\section*{Question}

\textbf{How high is the conductance peak when the surface potential fluctuates strongly?}

I am modelling the interface-trap conductance of a capacitor with HfO$_2$ on n-type Si, biased in depletion at $77$~K. I assume a trap density $D_{it}=1.0 \times 10^{12}\ \mathrm{cm^{-2}\,eV^{-1}}$ and a Gaussian spread of the surface potential over the gate area, with an assumed standard deviation $\sigma=30$~mV at every temperature. In units of $kT/q$ the spread is $s=q\sigma/kT$, which is $1.16$ at $300$~K but $4.52$ at $77$~K. At each temperature the bias is set so that the trap time constant at the mean surface potential has the assumed value $\tau_0=0.1$~ms.

How does the maximum of $G_p/\omega$ depend on $s$ when $s\gg1$? Can I keep the formula for a uniform interface and insert the mean time constant?

\section*{Answer}

Inserting the mean time constant gives a wrong answer, namely a peak height independent of $s$. The quantity to average is the admittance, and the maximum of $G_p/\omega$ then tends to $q^2D_{it}\sqrt{\pi/8}/s$.

\subsection*{Premises and the uniform interface}

\begin{itemize}
\item Here $q$ is the elementary charge and $k$ is Boltzmann's constant. $D_{it}$ counts states per unit area and unit energy, so $q^2D_{it}$ is a capacitance per unit area. Signals vary as $e^{i\omega t}$ and are treated to first order.
\item $G_p$ is the real part of the admittance per unit area on the semiconductor side, after the oxide capacitance has been removed. The depletion capacitance is lossless. No material constant of HfO$_2$ or Si then enters separately, and the numbers below belong to the model.
\item The traps exchange electrons with the Si conduction band, whose surface density $n_s$ is nondegenerate. The model has no exchange of holes and no tunnelling to border traps. $D_{it}$ and the capture coefficient $c_n$ are constant over the energies at which the occupancy falls from 1 to 0.
\item The interface consists of patches, each with its own static surface potential $\psi_s$, counted positive when it attracts electrons. The preceding premises hold on every patch, with the same $D_{it}$ and $c_n$, and all patches see the same small-signal potential $\delta\psi$.
\end{itemize}

On one patch, a level with occupancy $f$ and emission rate $e_n$ obeys $\dot f=c_nn_s(1-f)-e_nf$. Define $\tau=1/(c_nn_s)$. Equilibrium at the Fermi occupancy $f_0$ requires $e_n=(1-f_0)/(f_0\tau)$. With $\delta n_s/n_s=q\,\delta\psi/kT$, linearisation gives
\begin{equation}
\delta f=\frac{f_0(1-f_0)}{1+i\omega\tau f_0}\,\frac{q\,\delta\psi}{kT}.
\end{equation}
The current per unit area into the traps is $i\omega qD_{it}\int\delta f\,dE$. Since $f_0(1-f_0)\,dE/kT=-df_0$, the trap admittance is
\begin{equation}\label{eq:Y}
Y=i\omega q^2D_{it}\int_0^1\frac{df_0}{1+i\omega\tau f_0}
=\frac{q^2D_{it}}{\tau}\ln(1+i\omega\tau).
\end{equation}
Its real part is the ideal continuum peak,
\begin{equation}\label{eq:ideal}
\frac{G_p}{\omega}=q^2D_{it}\,g(\ln\omega\tau),\qquad
g(y)=\frac{\ln(1+e^{2y})}{2e^{y}}.
\end{equation}
With $z=\omega\tau$, the maximum lies at the positive root of $2z^2/(1+z^2)=\ln(1+z^2)$. That root is $z_*=1.980$, and the height there is $g_*=0.4024$. The half-maximum points are $z_-=0.440$ and $z_+=12.6$, which are $1.46$ decades apart.

For the fluctuations, let $u=q(\psi_s-\bar\psi_s)/kT$, where $\bar\psi_s$ is the mean surface potential. Because $n_s\propto e^u$, the local time constant and the distribution of $u$ over the area are
\begin{equation}\label{eq:P}
\tau(u)=\tau_0e^{-u},\qquad
P(u)=\frac{e^{-u^2/2s^2}}{s\sqrt{2\pi}}.
\end{equation}
Angle brackets denote averages over $P$, and $x=\ln\omega\tau_0$ is the frequency variable.

\subsection*{The wrong attempt}

\textbf{The argument of this section is wrong, and so are its results (W1) and (W2).}

The patches have different time constants, so we compute their mean. Completing the square gives $e^{-u}P(u)=e^{s^2/2}P(u+s^2)$, and therefore
\begin{equation}\label{eq:meantau}
\langle\tau\rangle=\tau_0\,e^{s^2/2}.
\end{equation}
We now treat the interface as uniform with this time constant and insert it in \eqref{eq:ideal}:
\begin{equation}
\frac{G_p}{\omega}=q^2D_{it}\,g(\ln\omega\langle\tau\rangle)
=q^2D_{it}\,g\!\left(x+\frac{s^2}{2}\right)
\qquad\text{(wrong)}.\tag{W1}
\end{equation}
This is the ideal curve moved along the axis of $\ln\omega$. Its height and position are
\begin{equation}
\left(\frac{G_p}{\omega}\right)_{\max}=g_*\,q^2D_{it},\qquad
x_w=\ln z_*-\frac{s^2}{2}
\qquad\text{(wrong)}.\tag{W2}
\end{equation}
The attempt concludes that fluctuations lower the peak frequency and leave the height and width unchanged, so that $D_{it}$ could be read from the height without knowing $s$.

\subsection*{The symptom}

The unchanged height gives the error away. No patch can contribute more than $g_*q^2D_{it}$ per unit area, and a patch reaches that value at the single frequency $\omega=z_*/\tau(u)$. For the whole interface to reach it, all patches would have to peak at the same frequency, which contradicts $s>0$.

Counting patches makes the contradiction quantitative. At the claimed peak a patch has $\ln\omega\tau=x_w-u$. The fraction of the area with $\omega\tau>z_-$ is therefore
\begin{equation}
\phi=\frac12\operatorname{erfc}\!\left(\frac{\ln z_--x_w}{s\sqrt2}\right),
\end{equation}
which is $2.7$\,\% at $77$~K. The rest of the area lies below its own lower half-maximum point and contributes less than $g_*/2$. Hence $G_p/(\omega q^2D_{it})$ at this frequency is below
\begin{equation}
\phi\,g_*+(1-\phi)\frac{g_*}{2}=0.513\,g_*.
\end{equation}
The power lost per unit area is $G_p|\delta\psi|^2/2$, so (W2) has the interface dissipating more than the sum of its patches.

A second symptom is that the argument contradicts itself. It gives no reason to prefer the time constant to the rate, and the mean rate is $\langle1/\tau\rangle=e^{s^2/2}/\tau_0$. Using the rate puts the peak at $x=\ln z_*+s^2/2$. The two versions differ in frequency by the factor $e^{s^2}$, which is $8.88$ decades at $77$~K.

\subsection*{The faulty line}

Equation \eqref{eq:meantau} is correct. The fault is in (W1), which interchanges an average and a nonlinear function:
\begin{equation}
\big\langle g(\ln\omega\tau)\big\rangle\neq g\big(\ln\omega\langle\tau\rangle\big).
\end{equation}
The interchange would be valid for a response linear in $\tau$. Since $g\to\omega\tau/2$ as $\omega\tau\to0$, (W1) does give the right leading term for $\omega\to0$, so a check of that limit cannot expose it.

The completed square shows why it fails at the peak. The integrand of $\langle\tau\rangle$ is centred on $u=-s^2$, which is $s$ standard deviations from the mean. For large $s$ the mean time constant is thus set by rare, very slow patches. Their weight in $\langle\tau\rangle$ grows in proportion to $\tau$, whereas their contribution to $G_p/\omega$ is capped by $g_*$.

\subsection*{The mended derivation}

The patches share $\delta\psi$ and their currents add, so the admittance of the interface is $\langle Y\rangle$. Taking the real part and substituting $y=x-u$ gives
\begin{equation}\label{eq:conv}
\frac{G_p}{\omega}=q^2D_{it}\,F_s(x),\qquad
F_s(x)=\int_{-\infty}^{\infty}g(y)\,P(x-y)\,dy.
\end{equation}
This is the convolution of the ideal peak with the Gaussian, in the variable $\ln\omega$. Write $H(s)$ for the maximum of $F_s$ and $x_p$ for its position.

To find $H$ at large $s$ we need the area, mean and variance of $g$. The real part of the integral in \eqref{eq:Y}, with $f_0=e^{-t}$, is
\begin{equation}\label{eq:sech}
g(y)=\int_0^1\frac{e^yf_0}{1+e^{2y}f_0^2}\,df_0
=\frac{\pi}{2}\int_0^\infty e^{-t}\,\frac{\operatorname{sech}(y-t)}{\pi}\,dt.
\end{equation}
The function $e^{-t}$ on $t>0$ is a probability density with mean 1 and variance 1. The function $\operatorname{sech}(y)/\pi$ is a probability density with mean 0 and variance $\pi^2/4$. Under convolution areas multiply, while means and variances add. So $g$ has area $\pi/2$, and the normalised density $\rho=2g/\pi$ has
\begin{equation}\label{eq:moments}
\int y\,\rho\,dy=1,\qquad
v=\int(y-1)^2\rho\,dy=1+\frac{\pi^2}{4}=3.467.
\end{equation}
Both densities in \eqref{eq:sech} are log-concave, as is $P$. Convolution preserves log-concavity (Pr\'ekopa's theorem), so $F_s$ has a single peak.

In terms of $\rho$, equation \eqref{eq:conv} reads
\begin{equation}\label{eq:F}
F_s(x)=\frac{\sqrt{\pi/8}}{s}\int_{-\infty}^{\infty}\rho(y)\,
e^{-(x-y)^2/2s^2}\,dy,
\end{equation}
where the prefactor is the area $\pi/2$ times the Gaussian height $1/(s\sqrt{2\pi})$. The exponential is at most 1, which bounds $F_s$ from above at every $x$. For a lower bound, set $x=1$ and apply Jensen's inequality to the convex exponential function: the integral is at least $e^{-v/2s^2}$. Therefore, for every $s>0$,
\begin{equation}\label{eq:bounds}
\frac{\sqrt{\pi/8}}{s}\,e^{-v/2s^2}\le H(s)\le\frac{\sqrt{\pi/8}}{s}.
\end{equation}
The ratio of the two bounds tends to 1 as $s$ grows, which proves
\begin{equation}\label{eq:result}
\boxed{\;\left(\frac{G_p}{\omega}\right)_{\max}\simeq
q^2D_{it}\,\frac{\sqrt{\pi/8}}{s}
=q^2D_{it}\sqrt{\frac{\pi}{8}}\,\frac{kT}{q\sigma}\qquad(s\gg1).\;}
\end{equation}
By \eqref{eq:bounds}, the true maximum falls short of this value by a fraction no larger than $v/2s^2$.

The position follows by expanding the exponential in \eqref{eq:F} at fixed $x$:
\begin{equation}
F_s(x)=\frac{\sqrt{\pi/8}}{s}\left[1-\frac{(x-1)^2+v}{2s^2}+O(s^{-4})\right].
\end{equation}
Thus $x_p\to1$, and the peak sits at $\omega\tau_0\to e$, whereas (W2) sends it to zero frequency.

For the width, put $x=s\xi$ in \eqref{eq:F} and let $s\to\infty$ at fixed $\xi$. Then $sF_s\to\sqrt{\pi/8}\,e^{-\xi^2/2}$, so the full width at half maximum in $\ln\omega$ approaches $2\sqrt{2\ln2}\,s$. The area under $F_s$ is $\pi/2$ for every $s$, and the height falls as $1/s$ because this fixed area is spread over a width proportional to $s$. The shifted curve (W1) has the same area, so a check of the area cannot expose the slip either.

\subsection*{Size of the error for your capacitor}

The entries marked ``correct'' come from numerical integration of \eqref{eq:conv} with your assumed parameters, for which $q^2D_{it}=160\ \mathrm{nF/cm^2}$. The peak frequencies are $e^{x_p}/2\pi\tau_0$ and $e^{x_w}/2\pi\tau_0$.

\begin{center}
\begin{tabular}{lcc}
\hline
 & $300$ K & $77$ K \\
\hline
$s$ & $1.16$ & $4.52$ \\
$H(s)$, correct & $0.309$ & $0.129$ \\
Lower bound in \eqref{eq:bounds} & $0.149$ & $0.127$ \\
Upper bound $\sqrt{\pi/8}/s$ & $0.540$ & $0.139$ \\
Peak of $G_p/\omega$ in nF/cm$^2$, correct & $49.6$ & $20.6$ \\
Peak of $G_p/\omega$ in nF/cm$^2$, wrong & $64.5$ & $64.5$ \\
Peak frequency in Hz, correct & $3600$ & $4160$ \\
Peak frequency in Hz, wrong & $1610$ & $0.115$ \\
Full width in decades, correct & $1.99$ & $4.97$ \\
Full width in decades, wrong & $1.46$ & $1.46$ \\
\hline
\end{tabular}
\end{center}

At $77$~K the wrong attempt overstates the height by a factor of $3.13$ and puts the peak $4.56$ decades too low in frequency. At the frequency where it claims a maximum, the correct $G_p/\omega$ is $3.1$\,\% of the claimed value. At $300$~K the same voltage spread gives a height error of a factor $1.30$ and a frequency error of $0.35$ decades. By \eqref{eq:bounds} the height is overstated by a factor of at least $g_*\sqrt{8/\pi}\,q\sigma/kT$, a bound that grows as $1/T$ at fixed $\sigma$.

The frequency is swept in the figure, which compares $G_p/\omega$ from the convolution \eqref{eq:conv} with the wrong result (W1) at both temperatures, for fixed $\sigma=30$~mV, $\tau_0=0.1$~ms and $q^2D_{it}=160\ \mathrm{nF/cm^2}$. On cooling from $300$~K to $77$~K the correct peak hardly moves, but it broadens and drops to $20.6\ \mathrm{nF/cm^2}$, just below the horizontal line that marks the limiting formula \eqref{eq:result}. The wrong curve instead keeps its height and width and slides to low frequency.

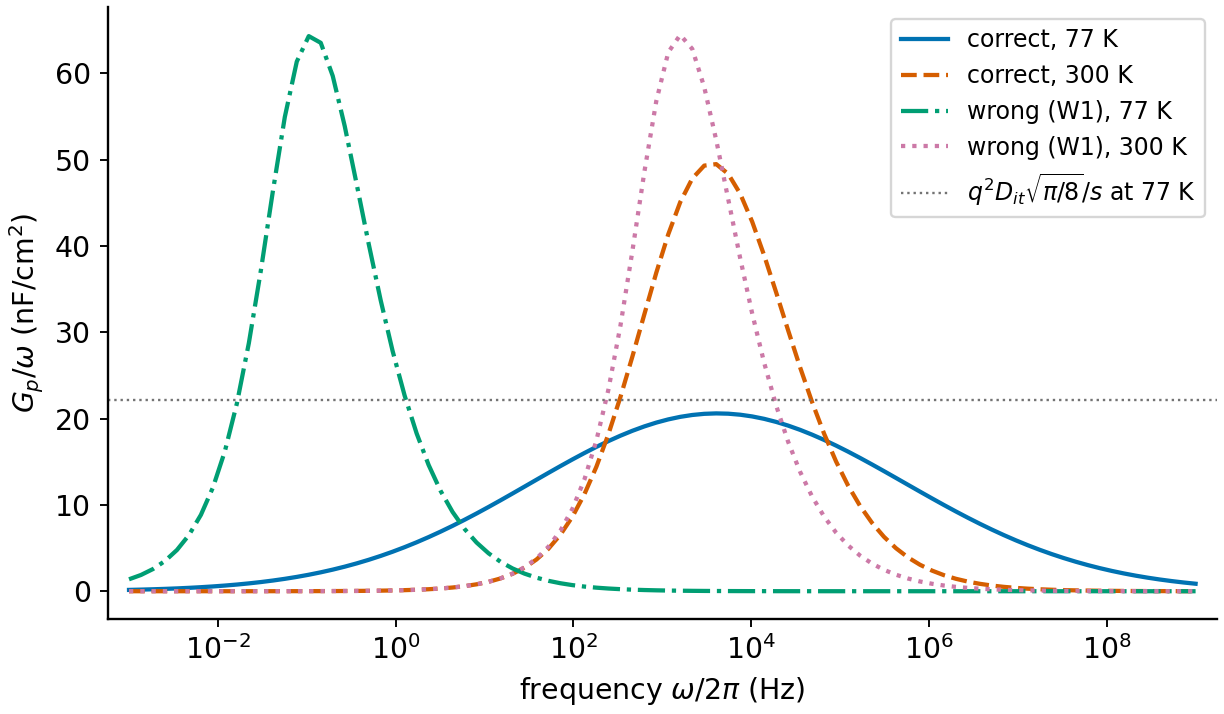

The limiting formula \eqref{eq:result} is $7.8$\,\% above the correct height at $77$~K. At $300$~K it exceeds even the ideal height $g_*q^2D_{it}$, so the convolution itself is needed there.

The correct way to turn a peak height into a trap density is
\begin{equation}
D_{it}=\frac{(G_p/\omega)_{\max}}{q^2H(s)}.
\end{equation}
Dividing by $g_*$ in place of $H(s)$, as (W2) prescribes, returns the fraction $H(s)/g_*$ of the true density. For your capacitor that is $7.69 \times 10^{11}\ \mathrm{cm^{-2}\,eV^{-1}}$ at $300$~K and $3.20 \times 10^{11}\ \mathrm{cm^{-2}\,eV^{-1}}$ at $77$~K, too low by $23$\,\% and $68$\,\% respectively. The slip would therefore make the trap density appear to drop by a factor of $2.41$ on cooling, although it is the same at both temperatures.